# The Darrieus–Landau growth rate of a premixed flame

## Premises and conventions

A premixed flame is treated as a sheet of zero thickness between unburnt gas (subscript $u$) and burnt gas (subscript $b$). Five premises hold throughout.

1. Each point of the sheet advances along its normal at a constant burning speed $S_L$ relative to the unburnt gas.
2. Each gas is inviscid and has a constant density, with $s=\rho_u/\rho_b>1$.
3. There is no gravity, and the sheet stores no mass or momentum and carries no tension.
4. The flame and both gases are unbounded, and disturbances vanish far ahead of and far behind the flame.
5. Wrinkles have a small slope, and the equations are kept to first order in their amplitude.

We work in the frame in which the flat flame rests at $x=0$. Unburnt gas fills $x<0$ and flows in the $+x$ direction. The wrinkled flame lies at

$$x=f(y,t)=A\,e^{\sigma t+iky},$$

where the real part is understood, $k>0$ is the wavenumber and $\lambda=2\pi/k$ is the wavelength. We look for growing wrinkles, so $\operatorname{Re}\sigma>0$. The disturbances of the $x$ velocity, the $y$ velocity and the pressure are $u$, $v$ and $p$. Each carries the factor $e^{\sigma t+iky}$, which is dropped when amplitudes are written. A prime means $d/dx$, and the subscripts $-$ and $+$ mark values just ahead of and just behind the sheet.

## Problem 1. Crossing the flame

Find the normal velocity of the burnt gas relative to the sheet, and the changes in tangential velocity and pressure across the sheet.

> **Predict.** The gas expands as it burns. Is the pressure higher ahead of the flame or behind it?

**Solution.** Let $w$ be the normal velocity of the gas relative to the sheet and $P$ the pressure. Premise 1 gives $w_u=S_L$. The mass flux $m=\rho_uS_L=\rho_bw_b$ is the same on both sides, so $w_b=sS_L$.

This flux carries tangential momentum through the sheet, and no tangential force acts. The tangential velocity is therefore continuous.

The balance of normal momentum, $P_u+mw_u=P_b+mw_b$, gives

$$P_u-P_b=\rho_uS_L^2(s-1). \tag{1}$$

The pressure is higher ahead of the flame, and the difference is the same at every point of a wrinkled sheet. For the flat flame the two flows are uniform, with speeds $U_u=S_L$ and $U_b=sS_L$.

## Problem 2. The flow ahead of a wrinkle

Linearise the flow equations and express $v_-$ and $p_-$ through $u_-$.

> **Predict.** How far upstream does a wrinkle of wavelength $\lambda$ disturb the gas?

**Solution.** On a side with density $\rho$ and base speed $U$, the linearised Euler and continuity equations are

$$\sigma u+Uu'=-\frac{p'}{\rho},\qquad \sigma v+Uv'=-\frac{ikp}{\rho},\qquad u'+ikv=0. \tag{2}$$

Differentiate the first equation and add $ik$ times the second. The velocity terms cancel by continuity, leaving $p''=k^2p$. By premise 4, $p\propto e^{kx}$ ahead of the flame and $p\propto e^{-kx}$ behind it.

The first equation of (2) now gives $u$ as a part driven by the pressure plus a free part proportional to $e^{-\sigma x/U}$. Since $\operatorname{Re}\sigma>0$, the free part diverges as $x\to-\infty$ and must be absent upstream. Hence $u=u_-e^{kx}$. Continuity then fixes $v$, and the first equation of (2) fixes $p$:

$$v_-=iu_-,\qquad p_-=-\rho_u\left(\frac{\sigma}{k}+S_L\right)u_-. \tag{3}$$

The disturbance falls by a factor $e$ over the distance $1/k=\lambda/2\pi$. Its vorticity $v'-iku$ is zero.

## Problem 3. The flow behind a wrinkle

Express $p_+$ through $u_+$ and $v_+$, and find the downstream velocity field.

> **Predict.** Does the argument that removed the free part upstream remove it downstream too?

**Solution.** It does not, because $e^{-\sigma x/U_b}$ decays as $x\to+\infty$. The downstream flow has two independent amplitudes.

Insert $p'=-kp$ and $u'=-ikv$ into the first equation of (2). This gives $\sigma u-ikU_bv=kp/\rho_b$, so that at the sheet

$$p_+=\rho_b\left(\frac{\sigma}{k}u_+-iU_bv_+\right). \tag{4}$$

For $\sigma\ne kU_b$ the field itself is

$$u=C_1e^{-kx}+C_2e^{-\sigma x/U_b},\qquad v=-iC_1e^{-kx}-\frac{i\sigma}{kU_b}C_2e^{-\sigma x/U_b}, \tag{5}$$

with $p=\rho_b(\sigma/k-U_b)C_1e^{-kx}$. The $C_1$ part carries the pressure disturbance and has no vorticity. The $C_2$ part has no pressure disturbance and carries the vorticity

$$v'-iku=-ik\left(1-\frac{\sigma^2}{k^2U_b^2}\right)C_2\,e^{-\sigma x/U_b}. \tag{6}$$

## Problem 4. Joining the two flows

Turn the results of Problem 1 into conditions on the disturbances at the wrinkled sheet.

> **Predict.** The tangential velocity is continuous. Does that make $v$ continuous?

**Solution.** To first order the unit normal of the sheet is $(1,-\partial_yf)$, its unit tangent is $(\partial_yf,1)$, and its normal speed is $\partial_tf$. The gas velocity is $(U+u,\,v)$. Its normal component relative to the sheet is therefore $U+u-\partial_tf$, and its tangential component is $v+U\partial_yf$. Evaluating a disturbance at $x=0$ instead of $x=f$ changes it at second order, so we may use $x=0$.

The relative normal velocities must stay equal to $S_L$ and $sS_L$, which are the base speeds. Thus

$$u_-=u_+=\sigma A. \tag{7}$$

Continuity of the tangential component reads $v_-+ikS_LA=v_++iksS_LA$, or

$$v_+=v_--ik(s-1)S_LA. \tag{8}$$

So $v$ jumps: the gas gains the speed $(s-1)S_L$ along the normal, and a tilted normal has a $y$ component.

The base pressures already account for the constant difference (1), which leaves

$$p_-=p_+. \tag{9}$$

## Problem 5. The growth rate

Combine the conditions and solve for $\sigma$.

> **Predict.** The data are $k$, $S_L$, $\rho_u$ and $\rho_b$. What form do dimensions impose on $\sigma$?

**Solution.** The product $kS_L$ is a rate and the densities form the pure number $s$, so $\sigma=kS_L\,\Omega(s)$ with a dimensionless function $\Omega$.

Equations (3) and (7) give $v_-=i\sigma A$ and

$$p_-=-\rho_u\left(\frac{\sigma^2}{k}+S_L\sigma\right)A.$$

Equation (8) then gives $v_+=i[\sigma-k(s-1)S_L]A$. Insert this into (4), using $\rho_b=\rho_u/s$ and $\rho_bU_b=\rho_uS_L$:

$$p_+=\rho_u\left[\frac{\sigma^2}{sk}+S_L\sigma-k(s-1)S_L^2\right]A.$$

Equate the two pressures by (9) and multiply by $s/(\rho_ukS_L^2A)$:

$$(s+1)\Omega^2+2s\Omega-s(s-1)=0. \tag{10}$$

> **Predict.** Before solving (10), decide from its coefficients how many roots are positive.

The product of the roots is $-s(s-1)/(s+1)$, which is negative for $s>1$. The roots are therefore real and of opposite sign. The negative one contradicts $\operatorname{Re}\sigma>0$ and is discarded. Since $s^2+s(s-1)(s+1)=s^3+s^2-s$, the positive root gives the **Darrieus–Landau growth rate**

$$\boxed{\;\sigma=kS_L\,\frac{\sqrt{s^3+s^2-s}-s}{s+1}\;} \tag{11}$$

Under premises 1 to 5, a wrinkle of any wavenumber grows without oscillating, at a rate proportional to $k$.

Equation (7) shows the mechanism. Where the flame bulges into the unburnt gas, $f<0$ and the gas arrives at the reduced speed $S_L+\sigma f$. The flame still burns into it at $S_L$, so the bulge advances further.

## Problem 6. The role of expansion

Bound $\Omega$, find how it changes with $s$, and complete the downstream field.

> **Predict.** Does the instability survive as $s\to1$? Can the burnt gas be free of vorticity?

**Solution.** Dividing (10) by $s$ and rearranging gives

$$(\Omega+1)^2=s-\frac{\Omega^2}{s}. \tag{12}$$

Hence $0<\Omega<\sqrt{s}-1$. In particular $\Omega<s$, so $\sigma<kU_b$ and the condition attached to (5) is met.

Differentiating (12) with respect to $s$ gives

$$\frac{d\Omega}{ds}=\frac{s^2+\Omega^2}{2s\,[(s+1)\Omega+s]}>0.$$

Stronger expansion thus means faster growth at fixed $kS_L$. At $s=1$ we have $\Omega=0$ and $d\Omega/ds=1/2$, so $\Omega=(s-1)/2$ to first order in $s-1$. The growth rate vanishes with the expansion.

How well do the bound and the first-order form describe the growth at larger expansion? The plot compares both with $\Omega=\sigma/(kS_L)$ from (11), which depends on $s$ alone. All three leave $s=1$ with slope $1/2$, but $(s-1)/2$ soon overestimates the growth, while $\sqrt{s}-1$ stays just above the full result over the whole range shown.

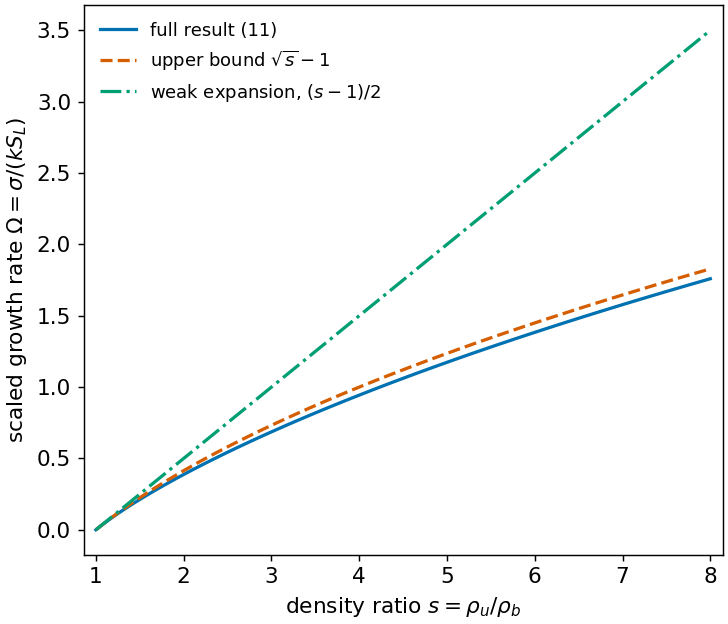

At the sheet, (5) requires $C_1+C_2=\sigma A$ and $C_1+(\Omega/s)C_2=iv_+=[k(s-1)S_L-\sigma]A$. Subtraction yields

$$C_2=-\frac{s(s-1-2\Omega)}{s-\Omega}\,kS_LA,\qquad C_1=\sigma A-C_2.$$

By (6), the vorticity just behind the sheet is $ik^2S_LA(s-1-2\Omega)(1+\Omega/s)$. The bound $\Omega<\sqrt{s}-1$ gives $s-1-2\Omega>(\sqrt{s}-1)^2>0$ for $s>1$, so a growing wrinkle leaves vorticity in the burnt gas.

## Problem 7. Methane–air in an abatement chamber

A model combustion abatement chamber holds a methane–air flame that obeys premises 1 to 5. The feed enters at $T_u$ = 300 K. Assume a burning speed of 0.4 m/s and a burnt-gas temperature $T_b$ = 2100 K. Assume also complete combustion of ideal gases, with both densities evaluated at one chamber pressure. All the numbers that follow belong to this model.

Wrinkles of wavelength 10, 20 and 40 mm start in the growing mode with an assumed amplitude $A_0$ = 0.02 mm. Take $\varepsilon$ = 0.2 as the largest slope admitted under premise 5. Find each growth rate and the time $t_*$ at which the slope reaches $\varepsilon$.

> **Predict.** Does halving the wavelength halve $t_*$?

**Solution.** The reaction

$$\mathrm{CH_4+2\,O_2\to CO_2+2\,H_2O}$$

conserves the number of molecules, and the rest of the air passes through unchanged. The mean molar mass is thus the same on both sides, and the ideal-gas law gives $s=T_b/T_u$ = 7. Equation (11) then gives $\Omega$ = 1.58.

The peak slope of a wrinkle is $kA_0e^{\sigma t}$, so

$$t_*=\frac{1}{\sigma}\ln\frac{\varepsilon}{kA_0}.$$

| $\lambda$ (mm) | $\sigma$ (1/s) | $1/\sigma$ (ms) | $t_*$ (ms) |
|---|---|---|---|
| 10 | 397 | 2.52 | 6.98 |
| 20 | 198 | 5.04 | 17.5 |
| 40 | 99.1 | 10.1 | 41.9 |

Halving the wavelength doubles both the growth rate and the initial slope, so $t_*$ falls to less than half.

## Problem 8. An inclined flame and a nitrogen-diluted feed

The feed now approaches at $U_0$ = 4 m/s, and the flat flame stands inclined so that the normal component of this velocity is $S_L$. Follow a crest over a distance $L$ = 50 mm along the unbounded flame. Which wavelengths stay below the slope $\varepsilon$ over that distance?

Repeat at the same $U_0$ with nitrogen from the process exhaust mixed in at $T_u$, making up a fraction $X$ = 20 % of the molecules in the feed. Assume adiabatic burning, one constant molar heat capacity for all species, and a diluted burning speed of 0.2 m/s.

> **Predict.** Does this dilution slow the growth more through $s$ or through $S_L$?

**Solution.** The tangential velocity $V=\sqrt{U_0^2-S_L^2}$ is the same on both sides, by Problem 1. In a frame moving along the flame at $V$, the flow is that of Problem 5. A crest therefore drifts at $V$ while growing at the rate (11), and it covers $L$ in the time $t_L=L/V$. Its amplitude is multiplied by

$$G=e^{\sigma t_L}=e^{k\ell},\qquad \ell=\Omega S_Lt_L.$$

The final slope $kA_0e^{k\ell}$ increases with $k$ and equals $\varepsilon$ when $k\ell\,e^{k\ell}=\varepsilon\ell/A_0$. Let $W$ be the principal branch of the Lambert function, defined by $W(z)e^{W(z)}=z$. The slope stays below $\varepsilon$ for wavelengths longer than

$$\lambda_*=\frac{2\pi\ell}{W(\varepsilon\ell/A_0)}.$$

Dilution multiplies the heat released per mole of feed, and hence the temperature rise, by $1-X$. The burnt gas then reaches $T_u+(1-X)(T_b-T_u)$ = 1740 K.

| Quantity | Undiluted | Diluted |
|---|---|---|
| $s$ | 7 | 5.80 |
| $\Omega$ | 1.58 | 1.34 |
| $t_L$ (ms) | 12.6 | 12.5 |
| $\ell$ (mm) | 7.93 | 3.36 |
| $G$ at $\lambda$ = 20 mm | 12.1 | 2.87 |
| $\lambda_*$ (mm) | 15.5 | 8.22 |

Dilution multiplies $\Omega$ by 0.851 and $S_L$ by 0.500, so every growth rate is multiplied by 0.426. The assumed change in burning speed is the larger effect.

In the undiluted model flame, the 10 mm wrinkle reaches the slope limit before it has drifted 50 mm, while the 20 mm and 40 mm wrinkles stay below it. In the diluted model flame all three stay below the limit over the whole distance.